# Appendix: Limits of phase space theory for H⁺ + H₂

## Model and scales

A proton meets a rigid rotor with levels $Bj(j+1)$ and nuclear spin $s=0$ (even $j$, para) or $s=1$ (odd $j$, ortho). The reduced mass is $\mu$. The attraction is $-C_4/r^4$, with $C_4=\alpha e^2/(8\pi\varepsilon_0)$ and polarizability volume $\alpha$. The natural scales are

$$R^*=\frac{\sqrt{2\mu C_4}}{\hbar},\qquad E^*=\frac{\hbar^2}{2\mu R^{*2}}\propto\frac1{\mu^2\alpha},$$

so at collision energy $E=\hbar^2k^2/2\mu$, cross sections in units of $R^{*2}$ depend on $E/E^*$ and $B/E^*$. A partial wave $l$ is taken to pass when $E$ reaches its barrier $E^*l^2(l+1)^2/4$, that is, when $l(l+1)\le\Lambda=2\sqrt{E/E^*}$. Let $n$ entrance waves pass.

The complex conserves energy, total angular momentum $J$, parity $\Pi=(-1)^{j+l}$ and total nuclear spin $I$, and decays equally into all compatible channels. Let $N_j$ count waves of parity $\Pi$ with $|J-j|\le l\le J+j$ that pass at level $j$'s kinetic energy; para levels have none for $I=3/2$. With $g=(2j+1)(2s+1)$, the Pechukas–Light–Nikitin cross section is

$$\sigma_{i\to f}=\frac{\pi}{2g_ik_i^2}\sum_{J,\Pi,I}(2I+1)(2J+1)\frac{N_iN_f}{\sum_jN_j}.$$

The sum is symmetric, giving detailed balance, $g_ik_i^2\sigma_{i\to f}=g_fk_f^2\sigma_{f\to i}$. Summing over all $f$ gives the capture cross section $\pi n^2/k_i^2$; replacing $n^2$ by $\Lambda$ yields the Langevin rate coefficient $K_L=2\pi\sqrt{2C_4/\mu}$.

Let $P$ be the fraction of captures from $j=1$ that give para. The Maxwell-averaged conversion coefficient is $K=K_L\langle Pn^2/\Lambda\rangle$. Define $\theta=k_BT/E^*$ and $b=B/k_BT$.

## Two levels: $E<4B$

If $E+2B<E^*$, every channel has $l=0$, so $j=J$ is conserved and $P=0$.

Suppose instead that $j=0$ admits $n_0>n$ waves. Conversion requires $I=1/2$ and $\Pi=(-1)^J$, where $N_0=1$. For $n=1$, the single term $J=1$ gives $P=1/6$. For $n\ge2$, $N_1=2$ at $1\le J\le n-2$ and $N_1=1$ at $J=0,n-1,n$, so

$$P=\frac{\frac23n(n-2)+\frac12(4n+1)}{9n^2}=\frac2{27}\left(1+\frac1n+\frac3{4n^2}\right).\tag{1}$$

If $n_0=n\ge2$, the term $J=n$ drops out and the bracket becomes $1-1/(2n)$.

## Many levels

Let $E^*/B\to0$ at fixed $E/B$, so that $J\gg j$. Since $j^2\lesssim E/B$ and $J^2\sim\Lambda$, this requires $E\ll4B^2/E^*$. Level $j$ then has $j+1$ channels of parity $(-1)^J$ and $j$ of the other. With levels up to $m$ passing, weighting the para shares of the two parities 2:1 and multiplying by the $I=1/2$ probability, $1/3$, gives

$$P_m=\frac16+\frac{(-1)^m}{6(m+1)}+\frac{1-(-1)^m}{2}\,\frac{m-2}{18m(m+1)(m+2)}.$$

Captures are uniform in $J^2$, so level $m\ge1$ passes in a fraction $\sqrt{1-[m(m+1)-2]B/E}$ of them, whose Maxwell average is $w_m=e^{-b[m(m+1)-2]}$. Hence

$$K/K_L=\sum_{m\ge1}P_m\,(w_m-w_{m+1}).\tag{2}$$

## Thermal regimes for $B\gg E^*$

**Cold, $\theta\ll1$.** The steps $n=1,2$ give

$$\frac K{K_L}\simeq\frac{1+2e^{-1/\theta}}{6\sqrt{\pi\theta}}.$$

**Plateau, $E^*\ll k_BT\ll4B$.** Each step $n(n-1)\le\Lambda<n(n+1)$ is centred on $n^2$, so (1) contributes the correction $\langle\Lambda^{-1/2}\rangle$, while (2) adds the opening of $j=2$. To first order in each,

$$\frac K{K_L}\simeq\frac2{27}\left[1+\frac{\Gamma(5/4)}{\Gamma(3/2)}(4\theta)^{-1/4}+2e^{-4b}\right].\tag{3}$$

The cold and plateau leading terms cross at $\theta=81/(16\pi)$.

**Hot, $b\ll1$ in (2).** Here $w_m-w_{m+1}\simeq2b(m+1)e^{-bm^2}$. The alternating term of $P_m$ contributes $-b/6$, and the last contributes

$$\frac b9\sum_{m\ \mathrm{odd}}\left[\frac1m-\frac4{m(m+2)}\right]e^{-bm^2}\simeq\frac b9\left[\frac{\ln(4/b)+\gamma}{4}-2\right],$$

with Euler's constant $\gamma$. Therefore

$$\frac K{K_L}\simeq\frac16+\frac b{36}\left[\ln\frac4b+\gamma-14\right].$$

## Numbers for the model

Take masses of 1.007 and 2.016 amu, and assume $\alpha$ = 0.8 Å³ and $B$ = 7.5 meV. Then $R^*$ = 4.30 nm, $E^*/k_B$ = 0.0195 K and $K_L$ = 2.56 × 10⁻⁹ cm³/s. The orbiting limits $\sqrt{\Lambda+1/4}-1/2$ of $j=0$ and $j=1$ converge as $E$ rises but still differ by 1.74 at $4B$, so $n_0>n$ throughout the two-level range.

The plot below shows $K/K_L$ against temperature for these values of $\mu$, $\alpha$ and $B$, comparing the Maxwell average of the two-level steps ($P=1/6$ for $n=1$, then (1)) with the many-level sum (2) and the plateau form (3). On warming, the two-level result falls toward $2/27$, while (2) rises from that value toward $1/6$ as higher levels open. Equation (3) joins the two through a shallow minimum above $2/27$, but falls short in the cold regime and overshoots in the hot one.

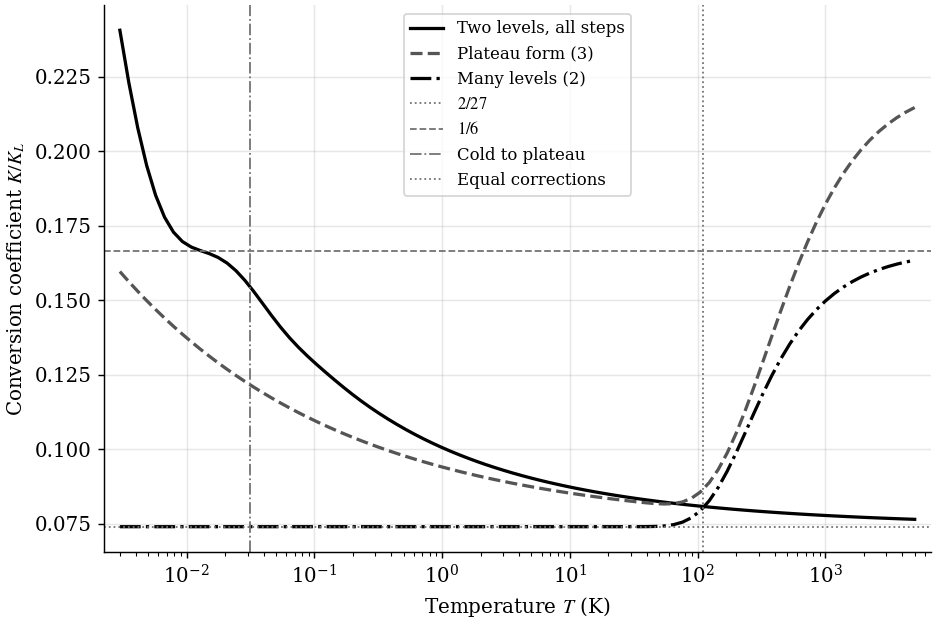

| Crossover | Position |
|---|---|
| Cold to plateau | $T$ = 0.0314 K |
| Equal corrections in (3) | $T$ = 110 K |
| Threshold of $j=2$ | $4B/k_B$ = 348 K |
| Rigid-rotor $j\sim J$ | $4B^2/E^*$ = 134 eV |

Equation (3) gives $K$ = 2.2 × 10⁻¹⁰ cm³/s at 10 K and 2.1 × 10⁻¹⁰ cm³/s at 50 K. Equation (2) gives 3.0 × 10⁻¹⁰ cm³/s at 300 K and tends to $K_L/6$ = 4.3 × 10⁻¹⁰ cm³/s.